Dear colleague,

The three deuterons of ND$_3$ are identical bosons of spin 1, and under the premises below this fixes the relative spin weights of its rotation–inversion levels. Here is the derivation for a general XY$_3$ top, followed by a pair of lines that shows the weights directly.

## Premises and conventions

1. The electronic state and the vibrations other than inversion are non-degenerate and unchanged by every permutation of the Y nuclei. The remaining factors describe rotation, inversion and nuclear spin.
2. The Y nuclei form an equilateral triangle with centre $\mathbf r_0$. The height $u$ of X above its plane moves in a potential with $V(-u)=V(u)$. The inversion functions then have definite parity, $\varphi_p(-u)=p\,\varphi_p(u)$, with $p=+1$ for the lowest even state (s) and $p=-1$ for the lowest odd state (a).
3. The rotational factor is that of a symmetric top, with integer $J$, space-fixed projection $M$ and signed body-fixed projection $k$. I write $K=|k|$. States $k=\pm K$ have equal energy.
4. Each Y has spin $I$, hence $N=2I+1$ spin states. Under a permutation $P$ of the Y nuclei the total state obeys $P\Psi=\varepsilon(P)\Psi$, where $\varepsilon=1$ for the identity and the two 3-cycles, and $\varepsilon=(-1)^{2I}$ for the three exchanges.

The weight $g$ is the number of allowed states for fixed $J$, $M$, $K$ and $p$. For $K>0$ it counts the pair $k=\pm K$ together. The spin of X multiplies every weight by the same factor, which I omit.

## What a permutation does to the frame

Attach axes to the labelled nuclei: $\hat x$ points from $\mathbf r_0$ to nucleus 1, $\hat z$ points along
$$\mathbf n=\mathbf r_1\times\mathbf r_2+\mathbf r_2\times\mathbf r_3+\mathbf r_3\times\mathbf r_1,$$
and $\hat y=\hat z\times\hat x$. The height is $u=(\mathbf r_X-\mathbf r_0)\cdot\hat z$.

**A 3-cycle** leaves $\mathbf n$ unchanged, since the three terms merely change places. It turns $\hat x$ towards another corner. The frame rotates about $\hat z$ by $\pm 2\pi/3$, and $u$ stays the same.

**The exchange (23)** reverses $\mathbf n$ and keeps $\hat x$. The frame rotates by $\pi$ about $\hat x$, and $u\to-u$.

Let $R$ be the rotation that carries the laboratory axes into the body axes. The rotational functions are proportional to $D^{J*}_{Mk}(R)$, with $D^J_{k'k}(S)=\langle Jk'|S|Jk\rangle$. A turn $S$ about body axes replaces $R$ by $RS$, and the product rule for $D^J$ gives
$$D^{J*}_{Mk}(RS)=\sum_{k'}D^{J*}_{Mk'}(R)\,D^{J*}_{k'k}(S).$$

For the turn about $\hat z$ the matrix $D^{J*}(S)$ is diagonal, with elements $e^{\pm2\pi ik/3}$.

For the turn about $\hat x$, build $|Jk\rangle$ as the normalised symmetric state of $2J$ spins one-half, of which $J+k$ point up. Each spin is acted on by $e^{-i\pi\sigma_x/2}=-i\sigma_x$, which interchanges up and down. The $2J$ factors $-i$ multiply to $(-1)^J$, so
$$e^{-i\pi J_x}|Jk\rangle=(-1)^J|J,-k\rangle .$$

Including the inversion function, the exchange (23) therefore takes $|k\rangle|p\rangle$ to $p(-1)^J|{-k}\rangle|p\rangle$.

The traces $\chi$ over the rotation–inversion states of fixed $J,M,K,p$ follow. The other two exchanges are conjugate to (23) and have the same trace.

- For $K>0$: identity $2$; each 3-cycle $2\cos(2\pi K/3)$; each exchange $0$, because it moves $k$ to $-k$.
- For $K=0$: identity $1$; each 3-cycle $1$; each exchange $p(-1)^J$.

## Traces over the spins

A permutation sends each product state $|m_1m_2m_3\rangle$ to another product state. Its trace is the number of product states it leaves fixed. The identity fixes all $N^3$. An exchange requires two equal labels and fixes $N^2$. A 3-cycle requires three equal labels and fixes $N$.

## Counting the allowed states

Consider the operator
$$\Pi=\frac16\sum_P\varepsilon(P)\,P .$$
If $\Psi$ is allowed, each term returns $\varepsilon(P)^2\Psi=\Psi$, so $\Pi\Psi=\Psi$. Conversely, relabelling the group sum gives $Q\Pi=\varepsilon(Q)\Pi$ for every permutation $Q$, so every state $\Pi\Psi$ is allowed. Thus $\Pi$ projects onto the allowed states, and its trace is their number. The trace of $P$ on a product space is the product of the traces:
$$g=\frac16\sum_P\varepsilon(P)\,\chi(P)\,\chi_{\rm spin}(P).$$

**For $K>0$** the exchanges drop out:
$$g=\frac16\left[2N^3+4N\cos\frac{2\pi K}{3}\right].$$
The cosine is $1$ when $K$ is a multiple of 3 and $-\tfrac12$ otherwise. With $N^2=4I^2+4I+1$,
$$g_{3n}=\frac{N(N^2+2)}3=\frac{(2I+1)(4I^2+4I+3)}3,$$
$$g_{\rm other}=\frac{N(N^2-1)}3=\frac{(2I+1)(4I^2+4I)}3 .$$

**For $K=0$** set $\eta=(-1)^{2I}\,p\,(-1)^J$. The three exchanges contribute $3\eta N^2$, so
$$g_\eta=\frac{N^3+3\eta N^2+2N}6=\frac{N(N+\eta)(N+2\eta)}6 .$$
Written out,
$$g_+=\frac{(2I+1)(2I+3)(I+1)}3,\qquad g_-=\frac{(2I+1)(2I-1)I}3 .$$

At fixed $J$ the s and a components have opposite $\eta$. Raising $J$ by one interchanges their weights. Their sum is $g_++g_-=g_{3n}$, so at $K=0$ the weight $g_{3n}$ belongs to the inversion doublet as a whole, while for $K=3n>0$ each inversion component has it.

| Level | NH$_3$, $I=\tfrac12$ | ND$_3$, $I=1$ |
|---|---|---|
| $K=3n>0$, each component | 4 | 11 |
| $K\neq3n$, each component | 2 | 8 |
| $K=0$, $\eta=+1$ | 4 | 10 |
| $K=0$, $\eta=-1$ | 0 | 1 |

For NH$_3$ the factor $N-2$ vanishes. The missing levels have $p(-1)^J=+1$: they are s at even $J$ and a at odd $J$. For ND$_3$ no level is missing. The larger $K=0$ weight belongs to s at even $J$ and to a at odd $J$.

The relative weight $g/g_{3n}$ is plotted against the spin $I$ of the Y nuclei; only the marked integer and half-integer spins are physical, and the curves between them guide the eye. The $\eta=-1$ weight starts from zero at $I=1/2$ and grows with $I$ at the expense of the $\eta=+1$ weight, so the contrast within a $K=0$ doublet fades. The weight for $K\neq3n$ meanwhile approaches $g_{3n}$.

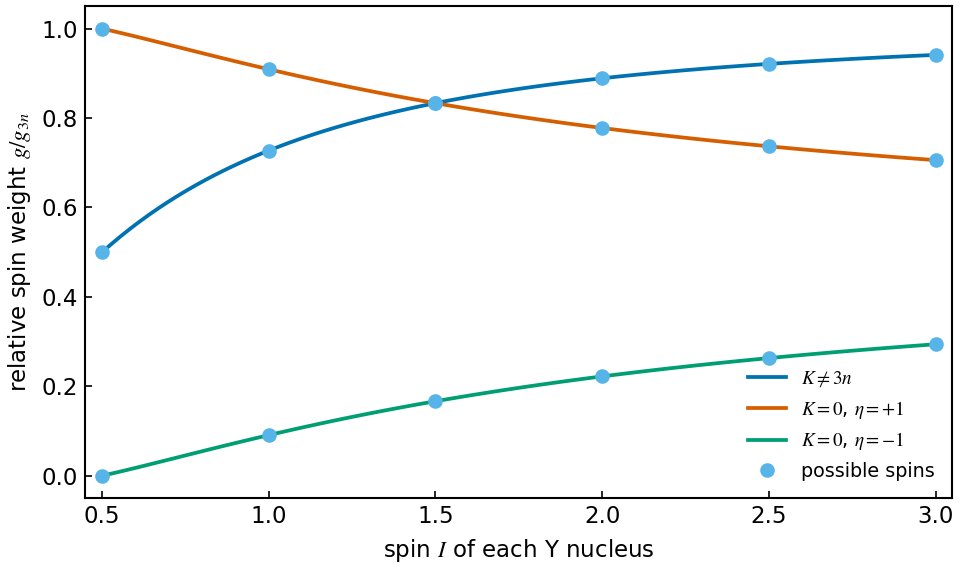

## A numerical illustration: two lines of ND$_3$

Take absorption from $J=0$ to $J=1$ at $K=0$, with light polarised along a fixed axis $Z$. By the threefold symmetry the electric dipole is $\mu(u)\hat z$. Exchanging two Y nuclei leaves the dipole vector unchanged but reverses $\hat z$ and $u$, hence $\mu(-u)=-\mu(u)$. The light therefore connects s with a, giving two lines:

- s, $J=0$ → a, $J=1$, with weight $g_+$ at both ends;
- a, $J=0$ → s, $J=1$, with weight $g_-$ at both ends.

The dipole does not act on the nuclear spins. Both lines have the same squared matrix element per spin state, because the inversion factor is $|\langle\varphi_a|\mu|\varphi_s\rangle|^2$ in each case and the rotational factor is identical.

For a model ND$_3$ I assume a rotational constant $B=$ 5 cm$^{-1}$ and an inversion splitting $\Delta=$ 0.05 cm$^{-1}$, the same for both $J$, with a above s. In wavenumbers the level energies are $0$ and $\Delta$ at $J=0$, and $2B$ and $2B+\Delta$ at $J=1$. The lines lie at
$$\tilde\nu_+=2B+\Delta,\qquad \tilde\nu_-=2B-\Delta,$$
that is, at 10.05 and 9.95 cm$^{-1}$.

Let all levels, whatever their spin symmetry, be populated at one temperature $T=$ 100 K. By the golden rule, with stimulated emission subtracted, the integrated absorption $S$ of each line is proportional to its wavenumber, its weight and the difference of the two Boltzmann factors. With $\beta=hc/(k_BT)$,
$$\frac{S_+}{S_-}=\frac{g_+}{g_-}\,\frac{\tilde\nu_+}{\tilde\nu_-}\,\frac{1-e^{-\beta(2B+\Delta)}}{e^{-\beta\Delta}-e^{-2\beta B}} .$$
Multiplying numerator and denominator of the last fraction by $e^{\beta(2B+\Delta)/2}$ gives
$$\frac{S_+}{S_-}=\frac{g_+}{g_-}\,\frac{\tilde\nu_+\sinh(\beta\tilde\nu_+/2)}{\tilde\nu_-\sinh(\beta\tilde\nu_-/2)} .$$

The spin weights contribute a factor 10, and the remaining fraction is 1.020. In this model the higher-wavenumber line is therefore **10.2 times as strong** as its partner. For NH$_3$ the same two transitions would have $g_+$ and $g_-$ interchanged, and the line at $2B+\Delta$ would be absent.